# Border-ring condition for a piston-mode acoustic resonator

I want the frame width that lets the middle of a scandium-doped aluminium nitride plate resonator move with one amplitude. I treat a cross-section through the resonator, so the border ring appears as two strips, one on each side of the centre. The condition I derive is

$$k_b\tan(k_b b)=q_o ,$$

where $b$ is the border width, $k_b$ the real lateral wavenumber in the border and $q_o$ the decay constant outside. Both are taken at the cutoff frequency of the centre.

## Premises and conventions

**Geometry.** The centre is $|x|<a$, the border is $a<|x|<a+b$, and the outside is $|x|>a+b$. The outside extends to infinity on both sides, and nothing depends on the other in-plane coordinate.

**Field.** One thickness mode is described by a scalar amplitude $u(x,t)$ that obeys

$$M\,\partial_t^2u=\partial_x\!\left(S\,\partial_xu\right)-M\omega_j^2u .$$

The index $j=c,b,o$ labels centre, border and outside. The modal mass $M>0$ and the lateral stiffness $S\neq0$ are the same constants in all three regions. The regions differ through their cutoff angular frequencies $\omega_j$. There is no loss and no drive.

**Sign of the stiffness.** I leave the sign of $S$ open and write $s=S/M$. For a time factor $e^{-i\omega t}$, the field equation inside a region becomes

$$s\,u''+(\omega^2-\omega_j^2)\,u=0. \tag{1}$$

A lateral wave $e^{ikx}$ then satisfies $\omega^2=\omega_j^2+sk^2$. Thus $\omega_j$ is the frequency at $k=0$. For $s>0$ the frequency rises with $k$, and for $s<0$ it falls. I use this quadratic dispersion relation as a premise of the model.

**Interfaces.** I require $u$ to be continuous. Integrating the field equation over a small interval around an interface $x_0$ gives

$$\Big[S\,u'\Big]_{x_0-\epsilon}^{x_0+\epsilon}=\int_{x_0-\epsilon}^{x_0+\epsilon}M(\omega_j^2-\omega^2)\,u\,dx .$$

The integrand is bounded, so the right side vanishes as $\epsilon\to0$. Hence $Su'$ is continuous, and with equal $S$ so is $u'$.

**Trapping.** I require $u\to0$ for $|x|\to\infty$.

**Uniform central motion.** This means $u=u_0\neq0$ throughout $|x|<a$.

## Derivation of the condition

**Centre.** I insert the constant $u_0$ into (1) with $j=c$. Its second derivative is zero, so $(\omega^2-\omega_c^2)u_0=0$ and therefore $\omega=\omega_c$. Uniform motion fixes the frequency at the central cutoff. It also gives the border its starting data at $x=a$:

$$u(a)=u_0,\qquad u'(a)=0. \tag{2}$$

**Wavenumbers.** At $\omega=\omega_c$ I define

$$k_b^2=\frac{\omega_c^2-\omega_b^2}{s},\qquad q_o^2=\frac{\omega_o^2-\omega_c^2}{s}, \tag{3}$$

and take both right sides positive, with $k_b,q_o>0$.

**Border.** Equation (1) is now $u''+k_b^2u=0$. Its general solution is a combination of $\cos k_b(x-a)$ and $\sin k_b(x-a)$. The zero slope in (2) removes the sine, and the value in (2) fixes the cosine:

$$u(x)=u_0\cos k_b(x-a),\qquad a<x<a+b. \tag{4}$$

**Outside.** Here $u''=q_o^2u$. The growing exponential is excluded by trapping, so

$$u(x)=u_e\,e^{-q_o(x-a-b)},\qquad x>a+b. \tag{5}$$

**Outer edge.** Continuity of $u$ and $u'$ at $x=a+b$ gives

$$u_0\cos(k_bb)=u_e,\qquad -k_bu_0\sin(k_bb)=-q_ou_e .$$

Eliminating $u_e$ leaves $k_b\sin(k_bb)=q_o\cos(k_bb)$. The cosine cannot vanish, because the sine would then have to vanish at the same argument. I may therefore divide by it:

$$\boxed{k_b\tan(k_bb)=q_o} \tag{6}$$

Conversely, if (6) holds, I set $u_e=u_0\cos(k_bb)$. Both outer conditions are then satisfied, and reflection $x\to-x$ supplies the left half. Condition (6) is thus necessary and sufficient under the premises and the two positive signs in (3). The central half-width $a$ has dropped out.

## Why both signs in (3) are needed

Suppose first that the border is evanescent, with $u''=\kappa^2u$ and $\kappa>0$. The data (2) give $u=u_0\cosh\kappa(x-a)$, so at the outer edge $u'/u=\kappa\tanh(\kappa b)>0$. The decaying exterior demands $u'/u=-q_o<0$, which is a contradiction. If instead $k_b=0$, the border amplitude is constant and $u'/u=0$, which contradicts the same demand.

Suppose next that $(\omega_o^2-\omega_c^2)/s\le0$. The exterior solutions are then sinusoidal or linear in $x$, and no nonzero one tends to zero. With $u=0$ outside, the edge has $u=u'=0$. The initial-value problem for (1) then gives $u=0$ in the border, against $u_0\neq0$.

So the signs in (3) are part of the result:

- For $s>0$, the cutoffs must obey $\omega_b<\omega_c<\omega_o$.
- For $s<0$, they must obey $\omega_o<\omega_c<\omega_b$.

## The admissible widths

Solving (6) for the width gives

$$b_n=\frac{1}{k_b}\left[\arctan\frac{q_o}{k_b}+n\pi\right],\qquad n=0,1,2,\dots \tag{7}$$

The arctangent lies between $0$ and $\pi/2$. The cosine in (4) therefore has $n$ zeros inside each border strip. I use $n=0$ below. Since $k_bb_0<\pi/2$, this border is narrower than a quarter of the lateral wavelength $2\pi/k_b$.

The equal stiffness enters at the outer edge. If border and outside had stiffnesses $S_b$ and $S_o$, with $k_b$ and $q_o$ defined by their own dispersion relations, continuity of $Su'$ would give $S_bk_b\tan(k_bb)=S_oq_o$. Setting $S_b=S_o$ returns (6).

## How much of the motion is in the centre

The kinetic energy density is proportional to $u^2$, since $M$ is the same everywhere. I integrate over $x>0$ with $u_0=1$ and write $\theta=k_bb$. Condition (6) gives $\tan\theta=q_o/k_b$, hence

$$\cos^2\theta=\frac{k_b^2}{k_b^2+q_o^2},\qquad \sin2\theta=\frac{2k_bq_o}{k_b^2+q_o^2}.$$

The border contributes

$$\int_0^b\cos^2(k_b\xi)\,d\xi=\frac b2+\frac{\sin2\theta}{4k_b}=\frac b2+\frac{q_o}{2(k_b^2+q_o^2)} ,$$

and the outside contributes

$$\int_0^\infty\cos^2\theta\,e^{-2q_o\xi}\,d\xi=\frac{k_b^2}{2q_o(k_b^2+q_o^2)} .$$

The two fractions with $k_b^2+q_o^2$ add to $1/(2q_o)$. With the central contribution $a$, the total is

$$\ell=a+\frac b2+\frac1{2q_o}. \tag{8}$$

The centre therefore carries the fraction $a/\ell$ of the kinetic energy.

## What a width error does

I now let the actual border width be $w$, close to $b=b_0$, and hold $a$ and all cutoffs fixed. The mode moves away from $\omega_c$. I measure this by

$$p=\frac{\omega^2-\omega_c^2}{s},\qquad k=\sqrt{k_b^2+p},\qquad q=\sqrt{q_o^2-p}.$$

For $p>0$ the even central solution is $\cos(\sqrt p\,x)$. At $x=a$ it has $u'/u=-g(p)$ with

$$g(p)=\sqrt p\,\tan(\sqrt p\,a)=ap+\frac{a^3p^2}{3}+\dots$$

This is a power series in $p$, and it also gives the central slope for small negative $p$.

In the border I write $u\propto\cos[k(x-a)+\varphi]$. Matching at $x=a$ gives $\tan\varphi=g/k$. Matching at the outer edge gives $k\tan(kw+\varphi)=q$. On the branch that starts from $b_0$ this reads

$$G(p,w)=kw+\varphi-\arctan\frac qk=0. \tag{9}$$

I need its derivatives at $p=0$, $w=b$. The pieces are

$$\frac{dk}{dp}=\frac1{2k_b},\qquad \frac{d\varphi}{dp}=\frac a{k_b},\qquad \frac{d}{dp}\arctan\frac qk=\frac{kq'-qk'}{k^2+q^2}=-\frac1{2k_bq_o}.$$

In the last one I used $q'=-1/(2q_o)$ and $k'=1/(2k_b)$. Together they give

$$\frac{\partial G}{\partial p}=\frac1{k_b}\left(a+\frac b2+\frac1{2q_o}\right)=\frac{\ell}{k_b},\qquad \frac{\partial G}{\partial w}=k_b .$$

The first derivative is positive, so the implicit function theorem applies:

$$\frac{dp}{dw}=-\frac{k_b^2}{\ell},\qquad \frac{d\omega^2}{dw}=-\frac{s\,k_b^2}{\ell}. \tag{10}$$

For a border that is too narrow by $\delta=b-w>0$, the first-order result is $p=k_b^2\delta/\ell>0$. The centre then has the profile $\cos(\sqrt p\,x)$, and its edge lags behind its middle by

$$1-\frac{u(a)}{u(0)}=\frac{pa^2}{2}=\frac{k_b^2a^2\delta}{2\ell} \tag{11}$$

to first order in $\delta$.

## From the recess to the cutoffs

I still need to connect a recessed frame to $\omega_b$. For this I model the thickness motion separately in each region. A film of thickness $d$, density $\rho$ and effective thickness stiffness $C$ has a stress-free bottom at $z=0$. Its top carries a rigid layer of mass $\mu_j\rho d$ per area, with $\mu_j>0$. The film parameters are the same in all regions. The load differences enter the lateral equation through the cutoffs, while $M$ and $S$ keep their common values by premise.

With $v=\sqrt{C/\rho}$, the thickness displacement that satisfies the bottom condition is $\cos(X_jz/d)$, and

$$\omega_j=\frac{X_jv}{d}.$$

The film pulls on the layer with force $-C\,\partial_z$ of the displacement per area. Newton's law for the layer therefore gives

$$-C\frac{X_j}{d}\sin X_j=\mu_j\rho d\,\omega_j^2\cos X_j
\quad\Longrightarrow\quad \tan X_j=-\mu_jX_j .$$

The lowest nonzero root lies between $\pi/2$ and $\pi$ and obeys

$$X_j+\arctan(\mu_jX_j)=\pi. \tag{12}$$

The left side increases with $X_j$. It is below $\pi$ at $X_j=\pi/2$ and above $\pi$ at $X_j=\pi$, so this root is unique. Differentiating (12) yields

$$\frac{dX}{d\mu}=-\frac{X}{1+\mu+\mu^2X^2}<0. \tag{13}$$

A recess removes load, so $\mu_b<\mu_c$ and $\omega_b>\omega_c$. By the sign rules above, a recessed frame can meet the piston condition in this model if $s<0$ and if the outside has the lower cutoff. The outside must then carry the heavier load, $\mu_o>\mu_c$.

I write $s=-\beta v^2$ with $\beta>0$. Equation (3) becomes

$$k_b=\frac1d\sqrt{\frac{X_b^2-X_c^2}{\beta}},\qquad q_o=\frac1d\sqrt{\frac{X_c^2-X_o^2}{\beta}}. \tag{14}$$

## Numerical illustration: a recessed frame on a scandium-doped aluminium nitride film

I take a film of thickness $d=$ 1000 nm and a central half-width $a=$ 50000 nm. The remaining parameters are assumed:

- thickness velocity $v=$ 10000 m/s and lateral coefficient $\beta=$ 0.5;
- load ratios $\mu_c=$ 0.1 in the centre, $\mu_b=$ 0.095 in the recessed frame and $\mu_o=$ 0.11 outside.

If centre and frame carry the same layer material, the recess leaves 95.0 % of the central layer thickness. The outside carries an added load. The results below belong to this model film.

**Cutoffs.** Equation (12) gives $X_c=$ 2.8628, $X_b=$ 2.8750 and $X_o=$ 2.8389. The corresponding frequencies $\omega_j/2\pi$ are

- centre: 4.5562 × 10⁹ Hz,
- border: 4.5757 × 10⁹ Hz,
- outside: 4.5183 × 10⁹ Hz.

Their order is the one required for $s<0$.

**Wavenumbers.** From (14), $k_b=$ 3.74 × 10⁻⁴ nm$^{-1}$ and $q_o=$ 5.22 × 10⁻⁴ nm$^{-1}$.

**Border width.** Equation (7) with $n=0$ gives

$b_0=$ 2540 nm.

**Energy share.** Equation (8) gives $\ell=$ 5.22 × 10⁴ nm, so the centre carries 95.7 % of the kinetic energy.

Matching the border solution (4) to the decaying exterior (5) gives the amplitude plotted here near the right edge of the centre, for $b=b_0$, $a=$ 50000 nm and the load ratios $\mu_c=$ 0.1, $\mu_b=$ 0.095 and $\mu_o=$ 0.11. The amplitude is constant up to the inner edge of the border and leaves it with zero slope. It falls to 0.583 $u_0$ at the outer edge, where it joins the exponential tail without a kink.

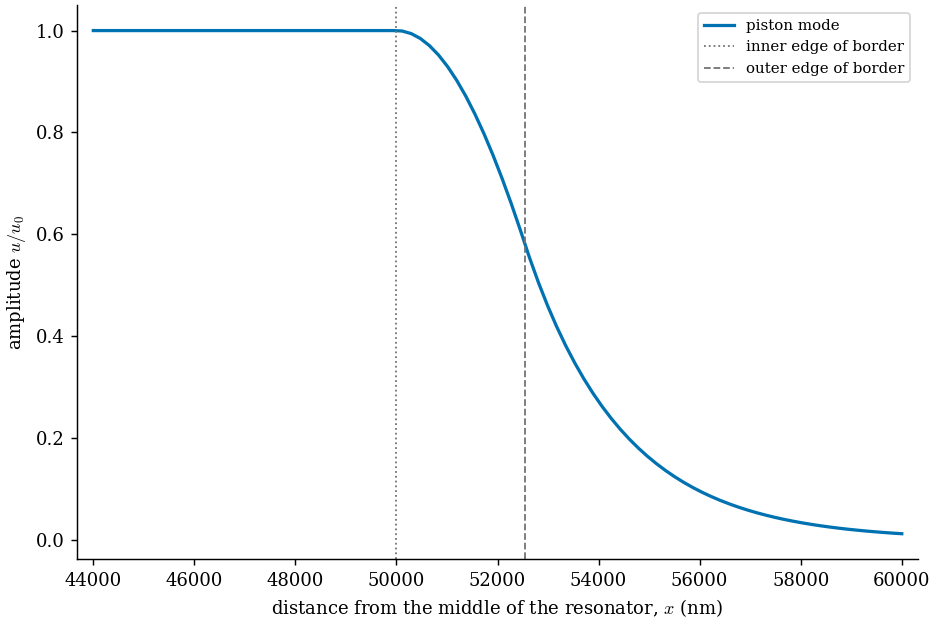

**Width error.** Since $d\omega^2=2\omega\,d\omega$, equation (10) gives a frequency slope of 373 Hz per nm of border width. It is positive because $s<0$: a wider recess raises the resonance. For a border too narrow by $\delta=$ 10 nm, the first-order formula (11) gives an edge amplitude 3.35 % below the amplitude in the middle. Solving (9) without expansion gives 3.26 %.

For this model resonator, the recessed frame that produces uniform central motion is therefore 2540 nm wide on each side.